# Cooling at the centre of a venting bond gap: what changes it?

**Lecturer:** Air leaves the edge gap between two silicon wafers. The gap is $h$ = 10 µm, the mid-plane speed is $U$ = 10 m/s, and both walls are at $T_w$ = 300 K. Let $D=T_w-T(0)$ be the amount by which the mid-plane is cooler than the walls. Predict the sign and size of the response to each of these changes, made one at a time:

1. The speed is doubled.
2. The gap is halved, at the same speed.
3. The gap is halved, at the same pressure gradient.
4. The viscosity is doubled, first at the same speed, then at the same pressure gradient.
5. The silicon is replaced by a poorer conductor of heat.
6. The gas is replaced by a fluid of constant density with the same viscosity and conductivity, at the same speed.

**Student:** Before any change, why is $D$ not zero? The gas is ideal, and slow throttling of an ideal gas leaves its temperature unchanged.

**Lecturer:** That is a statement about the total energy balance, and $D$ is a difference within one cross-section. Let $x$ run along the flow and $z$ across it, with walls at $z=\pm h/2$. Write $G=-dp/dx>0$. The premises are steady laminar flow, no slip and no temperature jump at the walls, constant viscosity $\mu$ and gas conductivity $k$, and changes along $x$ that are slow compared with those across the gap. Inertia and heat carried along by the flow are dropped for now. The force balance is then

$$\mu\frac{d^2u}{dz^2}=-G,\qquad u=U\left(1-\frac{4z^2}{h^2}\right),\qquad U=\frac{Gh^2}{8\mu}.$$

For an ideal gas the thermal expansion coefficient is $1/T$, so the pressure term in the temperature equation is $u\,dp/dx=-uG$. Expansion removes heat at the rate $uG$ per volume, and viscous friction supplies $\mu(du/dz)^2$. Conduction across the gap balances the two:

$$k\frac{d^2T}{dz^2}=uG-\mu\left(\frac{du}{dz}\right)^2.$$

**Student:** And the total of the two terms is zero?

**Lecturer:** Yes. Replace $G$ by $-\mu\,d^2u/dz^2$, and the right-hand side becomes

$$-\mu\left[u\frac{d^2u}{dz^2}+\left(\frac{du}{dz}\right)^2\right]=-\frac{d}{dz}\left(\mu u\frac{du}{dz}\right).$$

Its integral from wall to wall vanishes because $u=0$ at both walls. That is your throttling statement, averaged over the gap.

**Student:** Then what drives a temperature difference?

**Lecturer:** The two terms act in different places. Expansion cooling follows $u$ and peaks at the mid-plane. Viscous heating follows the square of the shear and peaks at the walls. They are equal at $|z|=h/(2\sqrt3)$. Inside that height the gas is a heat sink, outside it a heat source, so heat flows inward and the centre must be cooler.

**Student:** How much cooler?

**Lecturer:** Since $u\,du/dz$ is half the derivative of $u^2$, the heat equation says

$$\frac{d^2}{dz^2}\left(kT+\tfrac12\mu u^2\right)=0.$$

The bracket is linear in $z$. It equals $kT_w$ at both walls, so it equals $kT_w$ everywhere:

$$T_w-T(z)=\frac{\mu u(z)^2}{2k},\qquad D=\frac{\mu U^2}{2k}=\frac{h^4}{128\,\mu k}\left(\frac{dp}{dx}\right)^2.$$

**Student:** You dropped inertia, yet the gas expands as it moves, so it has to accelerate.

**Lecturer:** Let us estimate those terms. With molecular mass $m$, the density is $\rho=mp/(k_BT)$. To leading order the temperature is uniform, and steady mass flow keeps $\rho u$ constant along $x$. Hence $u\propto1/p$ and $\partial u/\partial x=uG/p$. Divide the inertia term by the pressure gradient:

$$\frac{\rho u\,\partial u/\partial x}{G}=\frac{\rho u^2}{p}=\frac{mu^2}{k_BT}.$$

The temperature formula gives $\partial T/\partial x=-(\mu/k)\,u\,\partial u/\partial x$. With heat capacity $c_p$ per mass, the heat carried along the flow, divided by the expansion term, has the magnitude

$$\frac{\rho c_pu\,|\partial T/\partial x|}{uG}=\frac{\mu c_p}{k}\,\frac{mu^2}{k_BT}.$$

For numbers, let a model gas stand in for air. Its assumed properties are $\mu$ = 1.8 × 10⁻⁵ Pa s, $k$ = 0.026 W/(m K), $m$ = 29 amu and $c_p=7k_B/(2m)$. At the mid-plane the two ratios are 0.00116 and 8.08 × 10⁻⁴. Both are below 1/500, and $u$ is largest at the mid-plane, so they are smaller elsewhere.

**Student:** And the cooling itself?

**Lecturer:** For this model gas, $D$ = 34.6 mK. The pressure gradient that drives the flow is 14.4 kPa/mm.

## Reasoning first

**Student:** I would like a rule that covers the changes without solving the equation each time.

**Lecturer:** Use the strength of the sources and the length of the conduction path. The heat removed per volume scales as $UG$. A source of given shape and strength makes a temperature difference proportional to $h^2/k$. So

$$D\propto\frac{UG\,h^2}{k},\qquad G\propto\frac{\mu U}{h^2}.$$

Now predict.

**Student:** Change 1: doubling the speed requires twice the gradient. The product $UG$ grows fourfold, and so does $D$. The centre gets colder.

Change 2: I want to say that a narrower gap brings the walls closer, so the cooling shrinks.

**Lecturer:** The path does get shorter. What does holding the speed cost?

**Student:** Four times the gradient, hence four times the source strength. The factor $h^2$ falls to a quarter. They cancel, and $D$ does not change.

Change 3: with the gradient held, the speed drops to a quarter, and $h^2$ drops to a quarter as well. That makes $D$ sixteen times smaller.

**Lecturer:** So "halve the gap" has no definite answer until you say what is held fixed. Does the same hold for viscosity?

**Student:** At the same speed, a doubled viscosity needs a doubled gradient, so $D$ doubles. At the same gradient the speed halves, so $D$ halves. The sign of the response flips with the condition.

For change 5 I expect a real effect, though. A poor conductor cannot supply heat to the cold gas, so the centre should get colder.

**Lecturer:** How much heat does the wall supply? Differentiate the temperature formula:

$$k\frac{dT}{dz}=-\mu u\frac{du}{dz}.$$

**Student:** At the wall $u=0$, so the heat flux is zero. The heat that reaches the centre comes from friction in the gas near the walls.

**Lecturer:** Keep the outer faces of the wafers at 300 K. With no flux through the inner faces, the steady temperature of each wafer is uniform, whatever its conductivity. Change 5 has no effect on $D$ under the stated premises. The conductivity in the formula is that of the gas.

**Student:** Change 6 removes the expansion term, because a fluid of constant density does no expansion work. Friction remains, so the centre becomes warmer than the walls. Is it warmer by the same amount as it was cooler before?

**Lecturer:** The sign is right. For the size, weigh each source by its position. Expansion acts mostly near the centre, far from the walls, and friction acts mostly next to them. Equal totals therefore shift the mid-plane by unequal amounts, and friction by less. We need the integral.

## Then the calculation

**Lecturer:** Let $q(z)$ be the heat supplied per volume, symmetric about the mid-plane. Integrating $k\,d^2T/dz^2=-q$ twice, with zero slope at the centre and $T=T_w$ at the wall, gives

$$T(0)-T_w=\frac1k\int_0^{h/2}\left(\frac h2-z\right)q(z)\,dz.$$

The weight $h/2-z$ is the distance to the wall. The two sources contribute separately:

$$q=-uG:\ -\frac{5}{6}\frac{\mu U^2}{k},\qquad q=\mu\left(\frac{du}{dz}\right)^2:\ +\frac13\frac{\mu U^2}{k}.$$

**Student:** Their sum is $-\mu U^2/(2k)$, which is the earlier result. Without expansion, the second term stands alone, so the centre is warmer by $\mu U^2/(3k)$. That is two thirds of the original cooling, with the opposite sign.

**Lecturer:** In change 6 the walls do receive heat, since nothing cancels the friction. Isothermal walls are then a condition that must be imposed, whereas the ideal gas left the walls at their outer temperature by itself.

Expansion alone cools the mid-plane by more than friction alone warms it, and the ideal gas shows the sum of the two. The temperature differences are plotted across the gap for $h$ = 10 µm and $U$ = 10 m/s, with both walls held at $T_w$. Each separate curve meets the walls at a slope, but their sum arrives there flat, so no heat crosses the walls.

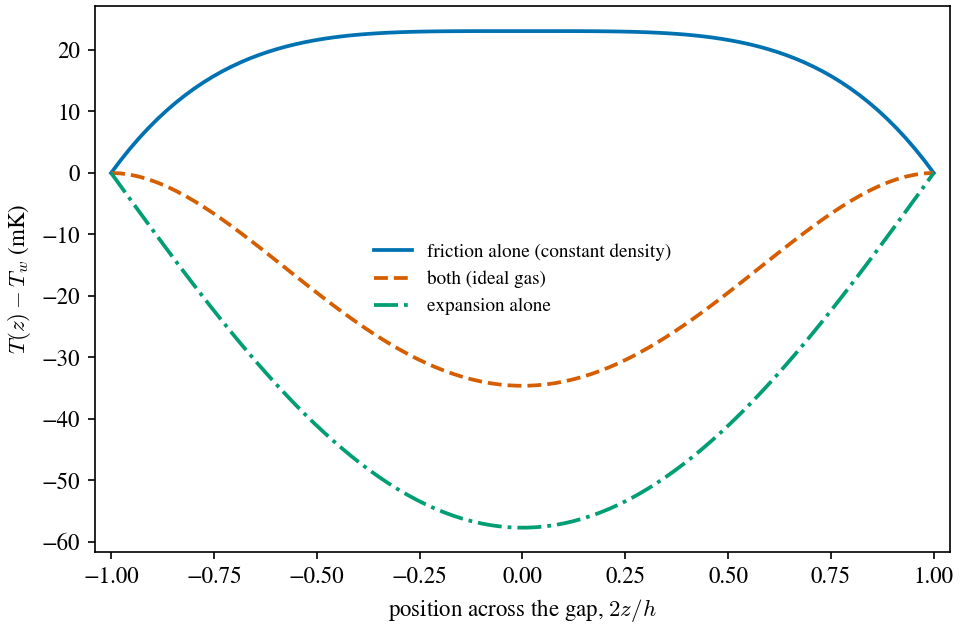

Put the numbers in. A negative entry means that the mid-plane is cooler than the walls.

| Change | Held fixed | $T(0)-T_w$ (mK) | Response of the mid-plane |
|---|---|---:|---|
| None | – | −34.6 | – |
| 1. Speed doubled to 20 m/s | gap | −138 | colder, $D\times4$ |
| 2. Gap halved to 5 µm | speed | −34.6 | none |
| 3. Gap halved to 5 µm | pressure gradient | −2.16 | warmer, $D\times1/16$ |
| 4a. Viscosity doubled | speed | −69.2 | colder, $D\times2$ |
| 4b. Viscosity doubled | pressure gradient | −17.3 | warmer, $D\times1/2$ |
| 5. Poorer conductor as wall | speed | −34.6 | none |
| 6. Constant density | speed | 23.1 | warmer, sign reversed |

**Student:** In change 1 the speed went up. Can inertia still be dropped?

**Lecturer:** The inertia ratio grows as $u^2$, so it becomes 0.00465, which is still below 1/200. In change 3 the mid-plane speed falls to 2.50 m/s, and the ratio falls with it.

**Student:** And change 2 looks free in the table, but the gradient must rise to 57.6 kPa/mm.

**Lecturer:** Four times the original gradient, for the same cooling. At fixed speed $D=\mu U^2/(2k)$ contains no gap width. At fixed gradient the speed carries a factor $h^2$, and squaring it gives the $h^4$.